Self-limited evaporative cooling of a precursor source

Statement

A carrier gas flows at molar rate n and total pressure P through a vessel of solid or liquid precursor and leaves saturated with its vapour. The vessel stands in a bath at absolute temperature T₀, at which the vapour pressure is p₀. The latent heat carried off by the vapour lowers the precursor temperature to T = T₀ − ΔT. This lowers the vapour pressure and with it the heat load, so the cooling limits itself.

Let L be the molar latent heat (of sublimation, for a solid), R the gas constant, c_p the molar heat capacity of the carrier and G_wall the thermal conductance from the bath through the wall to the precursor. Define

  b = L/(R T₀²),  F₀ = n p₀/P,  G = G_wall + n c_p,  Λ = b L F₀/G.   (1)

Here b is the logarithmic slope of the vapour pressure at T₀, F₀ is the molar pick-up of a dilute, uncooled source, G is the total conductance to the bath, and Λ is a dimensionless heat load. For dilute, saturated pick-up and a Clausius–Clapeyron exponent linearised about T₀, the source has one steady state. Its cooling and its molar pick-up F are

  ΔT = W(Λ)/b = W(b L F₀/G)/b,   (2)

  F = F₀ exp(−w) = F₀ w/Λ = G w/(b L),  with w = W(Λ).   (3)

W is the principal branch of the Lambert function, defined for Λ ≥ 0 as the non-negative solution of W exp(W) = Λ. The cooling ΔT is counted positive when the source is colder than the bath.

The steady state has four further properties.

(a) The cooling lies between Λ/[b(1 + Λ)] and ln(1 + Λ)/b. It is smaller than the value L F₀/G that a fixed heat load would give.

(b) A small relative change of F₀ at fixed G and b reaches the delivered flow reduced by the factor 1/(1 + w). A small relative change of G at fixed F₀ and b reaches it with the factor w/(1 + w).

(c) The steady state is stable. For a source of heat capacity C, small departures decay with the time constant τ = C/[G(1 + w)].

(d) The errors that the dilute form and the linearised exponent cause in ΔT and F are bounded by inequality (20) below, in terms of the load Λ and the two ratios y = p₀/P and ε = R T₀/L, provided that ε W(Λ/(1 − y)) < 1.

Premises

P1. The precursor is a pure condensed phase at one uniform temperature T. Together with any parts that share this temperature it has the heat capacity C, which is taken as constant during a transient. The gas inside the vessel is assigned no storage of matter or energy, and the kinetic and potential energies of the flow are left out.

P2. The carrier is inert and does not dissolve in the precursor. It enters at the bath temperature with constant molar flow n and has constant c_p. The total pressure P in the vessel is uniform and constant, and P > p₀.

P3. Carrier and vapour form an ideal gas mixture. The vapour neither associates nor decomposes. The mixture leaves at the temperature T, with the precursor at its equilibrium vapour pressure p(T).

P4. The latent heat L is positive and independent of temperature. The molar volume of the condensed phase is set to zero beside that of the vapour.

P5. Heat flows from the bath through the wall to the precursor at the rate G_wall(T₀ − T), with constant G_wall ≥ 0. The conductance includes the contact between wall and precursor.

P6. The pick-up is dilute: the carrier partial pressure P − p is replaced by P.

P7. The exponent of the vapour-pressure law is replaced by its term of first order in ΔT. The resulting cooling is required to satisfy ΔT < T₀.

Equations (2) and (3) and properties (a) to (c) rest on all seven premises. Property (d) compares them with the solution that follows from P1 to P5 alone.

Derivation

Step 1. Pick-up of a saturated stream

In an ideal mixture the amounts of the components are in the ratio of their partial pressures. At the outlet the precursor has the partial pressure p(T) by P3, and the carrier has the remainder P − p(T). By P1 and P2 the carrier leaves at the rate n at which it enters. The precursor therefore leaves at the rate

  F = n p(T)/[P − p(T)].   (4)

With P6 this becomes

  F = n p(T)/P = F₀ p(T)/p₀.   (5)

Step 2. Vapour pressure of the cooled source

Along the coexistence curve the Clapeyron equation gives dp/dT = L/(T Δv), where Δv is the molar volume of the vapour minus that of the condensed phase. By P3 and P4, Δv = RT/p, so that

  d ln p/dT = L/(R T²).

At T₀ the right side equals b. Integration from T₀ to T at constant L gives

  ln[p(T)/p₀] = −(L/R)(1/T − 1/T₀) = −b ΔT/(1 − ΔT/T₀),   (6)

where the second form uses 1/T − 1/T₀ = ΔT/(T T₀) and T = T₀(1 − ΔT/T₀).

Introduce the dimensionless cooling u = b ΔT. Since ε = R T₀/L = 1/(b T₀), the relative cooling is ΔT/T₀ = εu, and (6) reads

  p = p₀ exp(−φ),  φ = u/(1 − εu) = u + εu²/(1 − εu).   (7)

Premise P7 replaces φ by u. Combined with (5), it gives

  F = F₀ exp(−u).   (8)

Step 3. Energy balance

Let N be the amount of condensed precursor, h_s its molar enthalpy and h_v that of the vapour, so that L = h_v − h_s. The enthalpy of the source is H = N h_s(T) + H_parts(T), where the last term belongs to the parts that share the temperature T.

At constant pressure, the first law for an open system equates dH/dt to the heat received plus the enthalpy that flows in minus the enthalpy that flows out. The wall supplies G_wall(T₀ − T). The carrier enters at T₀ and leaves at T, and so leaves behind n c_p(T₀ − T). The vapour removes F h_v. An ideal mixture has no enthalpy of mixing, and these terms add:

  dH/dt = (G_wall + n c_p)(T₀ − T) − F h_v.

The precursor is consumed at the rate dN/dt = −F. Differentiating the expression for H therefore gives

  dH/dt = C dT/dt − F h_s,

with C = N dh_s/dT + dH_parts/dT. Equating the two expressions yields

  C dT/dt = G(T₀ − T) − L F.   (9)

The carrier thus acts as a conductance n c_p in parallel with the wall, which is the reason for the definition of G in (1). At a stationary temperature,

  G ΔT = L F.   (10)

Neither C nor N appears in (10). The stationary temperature therefore stays the same while the precursor is consumed, as long as the premises hold.

Step 4. Solution of the steady balance

Insert (8) in (10) and multiply by b/G:

  u = Λ exp(−u),  or  u exp(u) = Λ.   (11)

Since Λ is positive, a solution must be positive. For u ≥ 0 the function u exp(u) starts at zero, has the positive derivative (1 + u) exp(u) and grows without bound. It takes the value Λ once, and by the definition of the Lambert function it does so at u = W(Λ) = w. Division by b gives (2).

Equation (8) then gives F = F₀ exp(−w). Equation (11) gives exp(−w) = w/Λ, which is the second form in (3). Inserting Λ from (1) gives the third form. This proves (2) and (3).

Proof of (a): the cooling limits itself

The exponential function lies above its tangent at the origin, so exp(−w) > 1 − w for w > 0. Used in w = Λ exp(−w), this gives w > Λ(1 − w), that is, w > Λ/(1 + Λ). Multiplying the same tangent inequality by exp(w) gives 1 > exp(w) − w exp(w) = exp(w) − Λ, that is, w < ln(1 + Λ). Together with ln(1 + Λ) < Λ,

  Λ/(1 + Λ) < b ΔT < ln(1 + Λ) < Λ.   (12)

A heat load fixed at L F₀ would give the cooling L F₀/G = Λ/b, which corresponds to the last member of (12). This proves (a). By (3), the true cooling and the fixed-load value are in the ratio w/Λ = F/F₀.

The load Λ alone sets the dimensionless cooling b ΔT = W(Λ), which is plotted with the other three members of (12); the vertical line marks Λ = 1.06, the load of the model bed in the numerical illustration below. All four curves merge at weak load. As the load grows, the cooling stays between its two bounds and falls ever further below the fixed-load line, reaching only 30 % of the fixed-load value at Λ = 4.

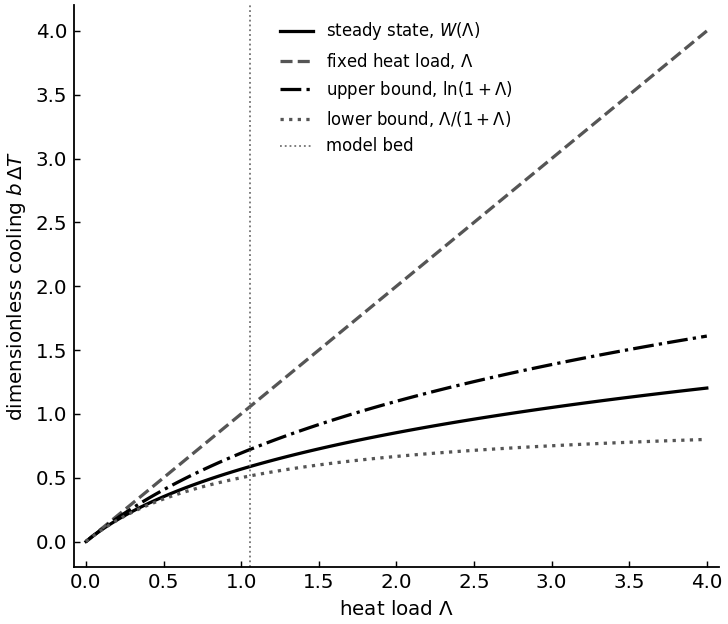

For a weak load, put w = Λ + a₂Λ² + a₃Λ³ + … in w = Λ exp(−w). The right side expands to Λ − Λ² + (1/2 − a₂)Λ³ + …, and comparison of coefficients gives a₂ = −1 and a₃ = 3/2. Hence

  ΔT = (L F₀/G)[1 − Λ + (3/2)Λ² − …].   (13)

For a strong load, take the logarithm of (11): w = ln Λ − ln w. If Λ > e, then w > 1, so w < ln Λ. Putting this back into the same relation gives

  ln Λ − ln ln Λ < w < ln Λ.

By (3) the same bounds, multiplied by G/(b L), enclose the pick-up.

Proof of (b): response to the operating conditions

Differentiating ln w + w = ln Λ gives (1 + w) d ln w = d ln Λ, or

  d ln W/d ln Λ = 1/(1 + W).   (14)

At fixed bath temperature and latent heat, b is constant and d ln Λ = d ln F₀ − d ln G. The third form of (3) gives d ln F = d ln G + d ln w. With (14),

  d ln F = [1/(1 + w)] d ln F₀ + [w/(1 + w)] d ln G.   (15)

This proves (b). The two coefficients add to one, as they must, because scaling F₀ and G by a common factor leaves Λ unchanged and scales F by that factor.

The carrier flow enters both F₀ and G. Let f = n c_p/G be the share of the heat that the carrier supplies. From (1), d ln F₀ = d ln n − d ln P and d ln G = f d ln n + (1 − f) d ln G_wall. Substitution in (15) gives three sensitivities, each taken with the other two variables fixed:

  ∂ ln F/∂ ln n = (1 + f w)/(1 + w),
  ∂ ln F/∂ ln P = −1/(1 + w),
  ∂ ln F/∂ ln G_wall = (1 − f) w/(1 + w).   (16)

For G_wall > 0 the share f is less than one. The pick-up then rises less than in proportion to the carrier flow, although the stream remains saturated.

The load can also be written Λ = f Λ_ad, with Λ_ad = b L y/c_p. Since f ≤ 1 and W is increasing, the cooling cannot exceed W(Λ_ad)/b at any carrier flow. It equals this value for an insulating wall, G_wall = 0, where the carrier supplies all the latent heat.

Proof of (c): stability and settling time

Measure time by θ = G t/C. Inserting (8) in (9), with dT/dt = −(1/b) du/dt, gives

  du/dθ = Λ exp(−u) − u.

Let x = w − u be the cooling still to come. Since Λ exp(−w) = w,

  dx/dθ = −x − w[exp(x) − 1].   (17)

The bracket has the sign of x, so x dx/dθ ≤ −x². It follows that |x| falls at least as fast as exp(−θ) from any starting value, and the steady state is stable. For small x the bracket is x to first order, and dx/dθ = −(1 + w)x. In the original time variable the decay constant is

  τ = C/[G(1 + w)].

This proves (c). By (3), G(1 + w) = G + b L F: the temperature dependence of the evaporation adds b L F to the conductance that restores the steady state.

Now let the flow start at t = 0 with the source at the bath temperature, so that x = w initially. Then x decreases and stays positive, because x = 0 is itself a solution of (17) and distinct solutions do not cross. On 0 ≤ x ≤ w the convex function exp(x) − 1 lies above its tangent x and below its chord x[exp(w) − 1]/w. Equation (17) therefore gives

  (1 + w)x ≤ −dx/dθ ≤ x exp(w).

The time t₁ at which nine tenths of the final cooling is reached follows by separating variables, and its bounds follow by integrating the last inequality from x = w to x = w/10:

  t₁ = (C/G) ∫ du/[Λ exp(−u) − u], taken from u = 0 to u = 9w/10,
  (C/G) exp(−w) ln 10 ≤ t₁ ≤ τ ln 10.   (18)

Proof of (d): error of the two simplifications

Drop P6 and P7, and keep F₀ and Λ as defined in (1). Equations (4), (7) and (10) then give

  u = Λ exp(−φ)/[1 − y exp(−φ)],  φ = u/(1 − εu).   (19)

As u goes from 0 to 1/ε, φ rises from zero to infinity and the right side falls from Λ/(1 − y) to zero, while the left side rises from zero. There is therefore one root, u*, in this interval. The corresponding cooling is ΔT* = u*/b, and the pick-up is F* = G ΔT*/L by (10).

For an upper bound, note that φ > u* and that the denominator in (19) exceeds 1 − y. Hence u* exp(u*) < Λ/(1 − y), and

  u* < u₊,  where u₊ = W(Λ/(1 − y)).

For a lower bound, use the condition εu₊ < 1 stated in (d). By (7), φ − u = εu²/(1 − εu), which increases with u. At the root it is therefore less than

  δ = εu₊²/(1 − εu₊).

The denominator in (19) is less than one, so u* exp(u*) > Λ exp(−δ), and u* > W(Λ exp(−δ)).

By (14) the logarithmic slope of W lies between zero and one. Multiplying the argument of W by a factor thus changes W in the same direction by a factor closer to one. Applied to the two bounds, this gives

  exp(−δ) < ΔT*/ΔT = F*/F < 1/(1 − y).   (20)

The two ratios are equal because both solutions obey (10). This proves (d), and shows that for εu₊ < 1 equations (2) and (3) have a small relative error when y and δ are both small compared with one.

The error of first order follows from the logarithm of (19),

  ln u + φ + ln[1 − y exp(−φ)] = ln Λ.

At ε = y = 0 the root is w. There the derivatives of the left side with respect to u, ε and y are (1 + w)/w, w² and −exp(−w). The first is not zero, so the implicit function theorem applies and gives, to first order in ε and y,

  (u* − w)/w = [y exp(−w) − εw²]/(1 + w).   (21)

The two corrections have opposite signs. The finite vapour fraction raises the pick-up and deepens the cooling, while the curvature of the exponent lowers both.

Two consequences for source design

Suppose that the source must deliver at least a fraction r of F₀, with 0 < r < 1. By (3) this means w ≤ ln(1/r). Since w exp(w) is increasing, the condition is equivalent to Λ ≤ ln(1/r)/r, or

  G_wall ≥ r b L F₀/ln(1/r) − n c_p.   (22)

Alternatively, let the bath and the incoming carrier be raised to a temperature T_b, with T₀ kept as the reference at which p₀ and F₀ are defined. The steady balance becomes G(T_b − T) = L F. By (5) the pick-up equals F₀ when T = T₀, which requires

  T_b − T₀ = L F₀/G = Λ/b.   (23)

By (12) this rise is larger than the cooling ΔT that it removes, because the restored pick-up carries the full heat load L F₀.

Numerical illustration: a solid bed with poor wall contact

Take a model solid bed that stands for a trimethylindium source in a bath at 25 °C, so that T₀ = 298.15 K. The carrier flow is n = 0.0005 mol/s and the total pressure is P = 20000 Pa. The following round values are assumed parameters of the model, and the results belong to the model, not to trimethylindium itself.

  Vapour pressure at T₀: p₀ = 300 Pa
  Latent heat of sublimation: L = 60 kJ/mol
  Molar heat capacity of the carrier: c_p = 29 J/(mol K)
  Conductance of the poor wall contact: G_wall = 0.02 W/K
  Heat capacity of the bed: C = 50 J/K

Equation (1) gives b = 0.0812 K⁻¹ and F₀ = 7.50 × 10⁻⁶ mol/s, so the uncooled heat load is L F₀ = 0.450 W. The carrier contributes n c_p = 0.0145 W/K to a total conductance G = 0.0345 W/K, a share f = 0.420. The dimensionless load is Λ = 1.06, and w = W(Λ) = 0.588.

By (2) and (3) the steady cooling and pick-up are

  ΔT = 7.24 K,  F = 4.17 × 10⁻⁶ mol/s.

The bed settles at 17.8 °C and delivers 55.5 % of the uncooled pick-up. A fixed heat load would give a cooling of 13.0 K. With an insulating wall the self-limited cooling would be W(Λ_ad)/b = 11.9 K.

The logarithmic sensitivities (16) of the pick-up are 0.785 for the carrier flow, −0.630 for the total pressure and 0.215 for the wall conductance. The time constant is τ = 15.2 min. After the flow starts, the integral in (18) gives t₁ = 33.5 min for nine tenths of the cooling, between its bounds of 30.9 min and 35.0 min.

The two ratios in (d) are y = 0.0150 and ε = 0.0413. Together with Λ they give u₊ = 0.594, which satisfies εu₊ < 1, and δ = 0.0149. By (20), ΔT*/ΔT and F*/F lie between 0.985 and 1.015. Numerical solution of (19) gives ΔT* = 7.22 K. This differs from (2) by −0.39 %, against −0.38 % from the first-order formula (21).

To deliver a fraction r = 0.95 of F₀ at the same bath temperature, the model bed needs by (22) a wall conductance of at least 0.662 W/K, which is 33.1 times the assumed value. With the wall contact unchanged, (23) restores the full pick-up F₀ when the bath and the incoming carrier are raised by 13.0 K, to 38.0 °C.